# How does the 1/f noise of an amorphous phase-change dome respond when I change one thing in the cell?

I am modelling the reset state of a GeTe mushroom cell as a hemispherical amorphous dome on a heater of radius $r_0$ = 20 nm, and I look at its resistance noise at $f$ = 10 Hz. My assumed model parameters are a dome radius $r_1$ = 50 nm, a resistivity $\rho$ = 1 Ω m, and a spatially uncorrelated resistivity noise of strength $C$ = 0.01 nm³. By this I mean that the relative resistivity fluctuation, averaged over a volume $v$, has the spectral density $C/(fv)$. The read voltage is $U$ = 0.1 V.

My first guess is $S_R/R^2=C/(fV)$, with $V$ the amorphous volume. Is that right? And in which direction, and by how much, does the relative noise move if I

1. double the dome radius,
2. halve or double the heater radius,
3. halve the whole cell,
4. let part of the dome crystallise,
5. make a thin layer of it noisier,
6. let the resistance drift,
7. change the frequency or the read voltage?

I would like to see each sign by reasoning before calculating it.

---

## Answer

The volume in your guess has to be replaced by an effective volume that is weighted towards the heater. I derive it first, extract a rule for the signs, and then take your changes in turn. All numbers belong to the model with your assumed parameters and are not properties of GeTe.

### Premises

The heater is represented by a hemispherical equipotential of radius $r_0$. The crystalline material beyond $r_1$ is a second equipotential, and the flat base between the two is insulating. The amorphous shell is an ohmic continuum of uniform mean resistivity. Reading does not heat it, and the current follows the resistivity without delay.

The fluctuation $\eta=\delta\rho/\rho$ is treated to first order, and no other noise source is counted. Spectra are one-sided. "Uncorrelated" means that the cross-spectrum between two points is

$$S_\eta(\mathbf r,\mathbf r';f)=\frac{C}{f}\,\delta^3(\mathbf r-\mathbf r').$$

Averaging both arguments over a volume $v$ gives your $C/(fv)$. I write $s=S_R/R^2$ for the relative noise and $x=r_0/r_1$ for the shape of the cell, so $0<x<1$. Your cell has $x$ = 0.40.

### The noise of the dome

At fixed current $I$ the dissipated power is $I^2R=\int\rho J^2\,dV$. A small change of the resistivity also changes the current density $\mathbf J$, so

$$I^2\,\delta R=\int\delta\rho\,J^2\,dV+2\int\rho\,\mathbf J\cdot\delta\mathbf J\,dV .$$

With $\rho\mathbf J=-\nabla\phi$ and $\nabla\cdot\delta\mathbf J=0$, the divergence theorem turns the last integral into a surface integral of $\phi$ times the normal component of $\delta\mathbf J$. That component vanishes on the base. On each electrode $\phi$ is constant and the total current is unchanged. The term is therefore zero, and

$$\delta R=\frac{\rho}{I^2}\int\eta\,J^2\,dV \tag{1}$$

holds with the unperturbed current, whatever the angular dependence of $\eta$.

The unperturbed current is radial, $J=I/(2\pi r^2)$, and $dV=2\pi r^2\,dr$. In the spectrum of (1) the delta function removes one of the two volume integrals, which leaves

$$R=\frac{\rho}{2\pi}\left(\frac1{r_0}-\frac1{r_1}\right),\qquad S_R=\frac{\rho^2C}{fI^4}\int J^4\,dV=\frac{\rho^2C}{40\pi^3f}\left(\frac1{r_0^5}-\frac1{r_1^5}\right). \tag{2}$$

Dividing by $R^2$ gives

$$\boxed{\,s=\frac{C}{10\pi f}\,\frac{r_0^{-5}-r_1^{-5}}{(1/r_0-1/r_1)^2}\,}\tag{3}$$

and for a large dome, $r_1\gg r_0$, this tends to $C/(10\pi f r_0^3)$. Equivalently, $s=C/(fV_{\rm eff})$ with

$$V_{\rm eff}=\frac{\left(\int J^2dV\right)^2}{\int J^4dV}=10\pi r_0^3\,\frac{(1-x)^2}{1-x^5}. \tag{4}$$

The Cauchy–Schwarz inequality gives $V_{\rm eff}\le V$, so your guess is a lower bound on the noise. For a thin shell, $x\to1$, equation (4) approaches $2\pi r_0^2(r_1-r_0)$, and your guess is recovered.

Your cell has $V$ = 2.45 × 10⁵ nm³ but $V_{\rm eff}$ = 9.14 × 10⁴ nm³. Its resistance is $R$ = 4.77 × 10⁶ Ω, and at 10 Hz its relative noise is $s$ = 1.09 × 10⁻⁸ Hz⁻¹, which is 2.68 times your guess. All factors below refer to this cell.

### A rule for the signs

Think of the dome as hemispherical layers in series. Their resistances add, and so do their noise spectra, because the layers are uncorrelated. By (2), a layer of thickness $dr$ at radius $r$ holds a share $a$ of $R$ and a share $b$ of $S_R$:

$$a=\frac{r_0\,dr}{(1-x)\,r^2},\qquad b=\frac{5r_0^5\,dr}{(1-x^5)\,r^6}.$$

The noise is thus more concentrated than the resistance. Half of $R$ lies within 8.57 nm of the heater surface. Half of $S_R$ comes from within 2.93 nm of it, a region that holds 3.5 % of the amorphous volume.

Adding a layer at either boundary raises both the numerator and the denominator of $s=S_R/R^2$:

$$d\ln s=b-2a=a\,(q-2),\qquad q(r)=\frac ba=\frac{5\,(r_0/r)^4}{1+x+x^2+x^3+x^4}. \tag{5}$$

**Adding amorphous material raises the relative noise where $q>2$ and lowers it where $q<2$. Removing material does the opposite.**

At the outer rim the numerator of $q$ is $5x^4$, which is smaller than the denominator, so $q(r_1)<1$ for every shape. At the heater, $q(r_0)$ falls from 5 for a large dome to 1 for a thin shell, so the sign there depends on the shape. Your cell has $q(r_1)$ = 0.0776 and $q(r_0)$ = 3.03.

### 1. Doubling the dome radius

*Reasoning.* Material is added where $q<2$, so $s$ falls. Even an infinite dome would raise $S_R$ by no more than the fraction $x^5/(1-x^5)$, here 1.03 %. We can therefore estimate the effect from the resistance alone. It grows by $(1-x/2)/(1-x)$ = 1.33, and the inverse square of this predicts a factor of 0.562 in $s$.

*Calculation.* At the rim $a=[x/(1-x)]\,d\ln r_1$, so (5) gives the slope

$$\frac{\partial\ln s}{\partial\ln r_1}=-\frac{x}{1-x}\,\bigl[2-q(r_1)\bigr], \tag{6}$$

which is −1.28 for your cell. For the full doubling, (3) gives the factor **0.568**, whereas the volume guess would give 0.118.

The gain saturates. As $r_1\to\infty$ the factor approaches $(1-x)^2/(1-x^5)$ = 0.364, so with this heater and this $C$ no dome brings $s$ below 3.98 × 10⁻⁹ Hz⁻¹ at 10 Hz.

### 2. Changing the heater radius at fixed dome radius

*Reasoning.* A smaller heater adds amorphous material at the inner boundary. There $q(r_0)>2$ in your cell, so $s$ rises. On halving $r_0$, the leading term $r_0^{-5}$ of $S_R$ grows by 32. The resistance grows by $(2-x)/(1-x)$ = 2.67, which is more than 2. The estimate for $s$ is 32 divided by the square of this number, or 4.50, less than the factor 8 of the large-dome limit.

*Calculation.* Increasing $r_0$ removes a layer with $a=d\ln r_0/(1-x)$, so

$$\frac{\partial\ln s}{\partial\ln r_0}=\frac{2-q(r_0)}{1-x}, \tag{7}$$

which is −1.72 for your cell. For a heater of radius 10 nm, (3) gives the factor **4.55**.

The slope (7) changes sign where $q(r_0)=2$, that is, at the shape $x_*$ with

$$x_*+x_*^2+x_*^3+x_*^4=\frac32 .$$

The left side increases with $x_*$, so there is a single root in the allowed range, $x_*$ = 0.644. The slope is negative below it and positive above it, so the root is a minimum of $s$. Below $x_*$ a wider heater helps by spreading the current. Above $x_*$ the thinning of the shell outweighs that gain.

The heater radius $r_0$ is varied in the figure, which shows $s$ at fixed $r_1$ = 50 nm, $C$ = 0.01 nm³ and $f$ = 10 Hz. The full result (3) approaches the large-dome limit for a small heater and your volume guess for a thin shell, and it lies above both throughout. Its minimum at $r_0=x_*r_1$ falls between these two regimes, and your cell, with $r_0$ = 20 nm, sits on the descending branch.

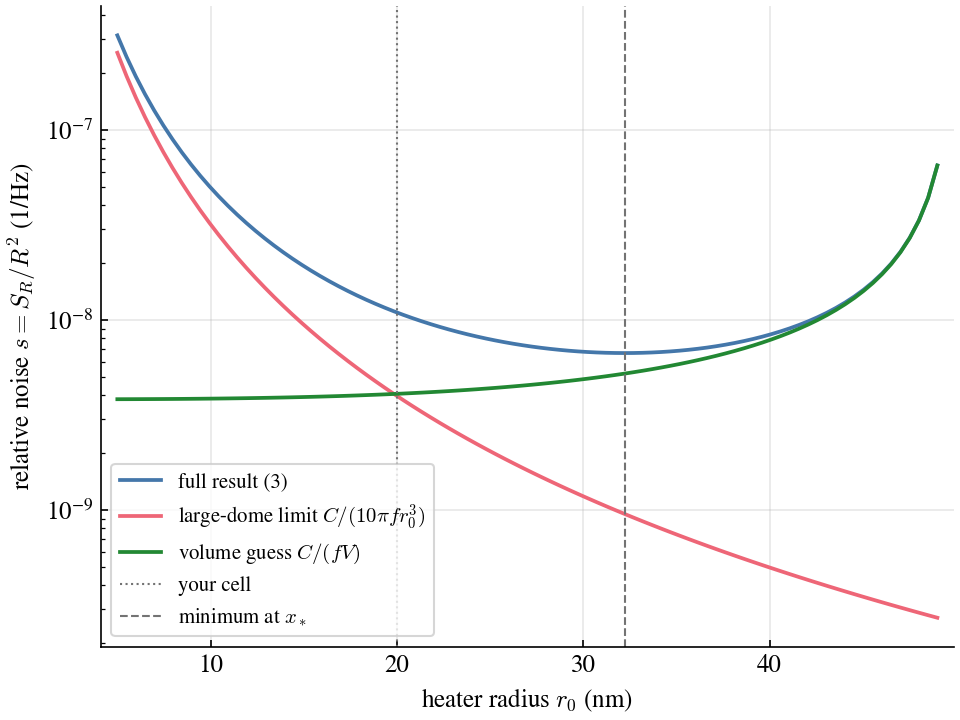

For your dome the quietest heater has a radius of 32.2 nm and changes $s$ by the factor 0.612. Doubling the heater radius to 40 nm overshoots this minimum and gives the factor **0.764**.

### 3. Halving the whole cell

*Reasoning.* The ratio $fs/C$ is an inverse volume fixed by the geometry. Halving every length at constant shape must therefore multiply $s$ by 8.

*Calculation.* By (2), $R$ doubles and $S_R$ grows by 32, so $s$ grows by $32/2^2$ = **8**. In differential form, the slopes (6) and (7) add up to $-3$ for every $x$. The inverse-cube law thus holds for a dome of any size, provided that both radii are scaled together.

### 4. Partial crystallisation

Let a hemispherical layer crystallise and become part of the adjacent equipotential, while $\rho$ and $C$ in the remainder stay the same. Compare growth inward from the rim with growth outward from the heater, each continued until the resistance has dropped by the fraction $\varepsilon$ = 10 %.

*Reasoning.* Material is removed, so (5) gives $\Delta s/s\approx\varepsilon\,(2-q)$ to first order in $\varepsilon$. Growth from the rim removes resistance with less than its share of the noise, and the estimate is a rise of 19 %. Growth from the heater removes the layers with the largest $q$, and the estimate is a fall of 10 %.

*Calculation.* By (2), the new boundary in the two cases is

$$\frac1{r_1'}=\frac1{r_1}+\varepsilon\left(\frac1{r_0}-\frac1{r_1}\right)\qquad\text{or}\qquad\frac1{r_0'}=\frac1{r_0}-\varepsilon\left(\frac1{r_0}-\frac1{r_1}\right).$$

The rim has to move by 6.52 nm, and (3) then gives a **rise of 22.2 %**. The inner boundary has to move by 1.28 nm, which gives a **fall of 9.73 %**.

The same loss of resistance thus produces noise changes of opposite sign. For a small loss in a cell with $x<x_*$, the sign tells you which of the two boundaries has moved.

### 5. A noisier layer

Double $C$ in a layer of assumed thickness $d$ = 2 nm, placed either against the heater or against the rim. The resistivity stays the same.

*Reasoning.* The resistance is unchanged and the layer's contribution to $S_R$ doubles, so $s$ rises in both cases. The share $b$ falls as $r^{-6}$. Evaluated at the middle of each layer, it predicts that the inner layer has the larger effect by a factor $[(r_1-d/2)/(r_0+d/2)]^6$ = 161.

*Calculation.* A position-dependent $C$ goes inside the integral in (2). Doubling it between radii $r_a$ and $r_b$ gives

$$\frac{\Delta s}{s}=\frac{r_a^{-5}-r_b^{-5}}{r_0^{-5}-r_1^{-5}}.$$

The rise is **38.3 %** for the inner layer and **0.234 %** for the outer one, a ratio of 163.

### 6. Resistance drift

Assume that the resistivity grows uniformly with age $t$ as $\rho\propto t^\nu$, with an assumed exponent $\nu$ = 0.1, while $C$ and both radii stay fixed. Each spectrum is taken over a time short compared with the age, so that $\rho$ counts as constant during the record.

*Reasoning.* A uniform factor in $\rho$ leaves the current pattern unchanged and multiplies $R$ and $\delta R$ alike. The absolute noise rises, and the relative noise stays the same.

*Calculation.* Between the ages 100 s and 10⁶ s the resistance grows by $D$ = 2.51. By (2), $S_R$ grows by $D^2$ = 6.31. Equation (3) does not contain $\rho$, so $s$ is **unchanged**.

At fixed read voltage $\delta I/I=-\delta R/R$, and the current noise is

$$S_I=sI^2=\frac{sU^2}{R^2}. \tag{8}$$

Drift therefore multiplies $S_I$ by $D^{-2}$ = 0.158. The same ageing makes $S_R$ rise, $S_I$ fall and $s$ stay constant. Conversely, if $s$ changes during uniform drift at fixed radii, then within this model $C$ has changed.

### 7. Frequency and read voltage

*Reasoning.* Every volume element has the same $1/f$ spectrum, and the weights in (1) do not depend on frequency, so the dome has a $1/f$ spectrum too. Those weights, $J^2/I^2$, are also independent of the voltage in an ohmic medium.

*Calculation.* Going from 10 Hz to 100 Hz multiplies $s$ by **0.10**. The relative root-mean-square fluctuation in the band between two frequencies $f_a$ and $f_b$ is

$$\frac{\delta R_{\rm rms}}{R}=\left(\int_{f_a}^{f_b}s\,df\right)^{1/2}=\sqrt{\frac{C}{V_{\rm eff}}\ln\frac{f_b}{f_a}},$$

which is 0.0502 % for this band. A change of geometry multiplies this amplitude by the square root of its factor in $s$.

Doubling the read voltage leaves $s$ **unchanged** and, by (8), multiplies $S_I$ by 4. At 10 Hz it goes from 4.80 × 10⁻²⁴ A²/Hz to 1.92 × 10⁻²³ A²/Hz.

### The responses side by side

Each entry is the new value divided by the value for your original cell.

| Change | $R$ | $S_R$ | $s=S_R/R^2$ |
|---|---|---|---|
| Dome radius doubled | 1.33 | 1.01 | 0.568 |
| Heater radius halved | 2.67 | 32.3 | 4.55 |
| Heater radius doubled | 0.167 | 0.0212 | 0.764 |
| Both radii halved | 2 | 32 | 8 |
| Crystallisation from the rim | 0.900 | 0.990 | 1.22 |
| Crystallisation from the heater | 0.900 | 0.731 | 0.903 |
| $C$ doubled in the inner layer | 1 | 1.38 | 1.38 |
| $C$ doubled in the outer layer | 1 | 1.002 | 1.002 |
| Uniform drift at fixed $C$ | 2.51 | 6.31 | 1 |
| Frequency raised to 100 Hz | 1 | 0.10 | 0.10 |
| Read voltage doubled | 1 | 1 | 1 |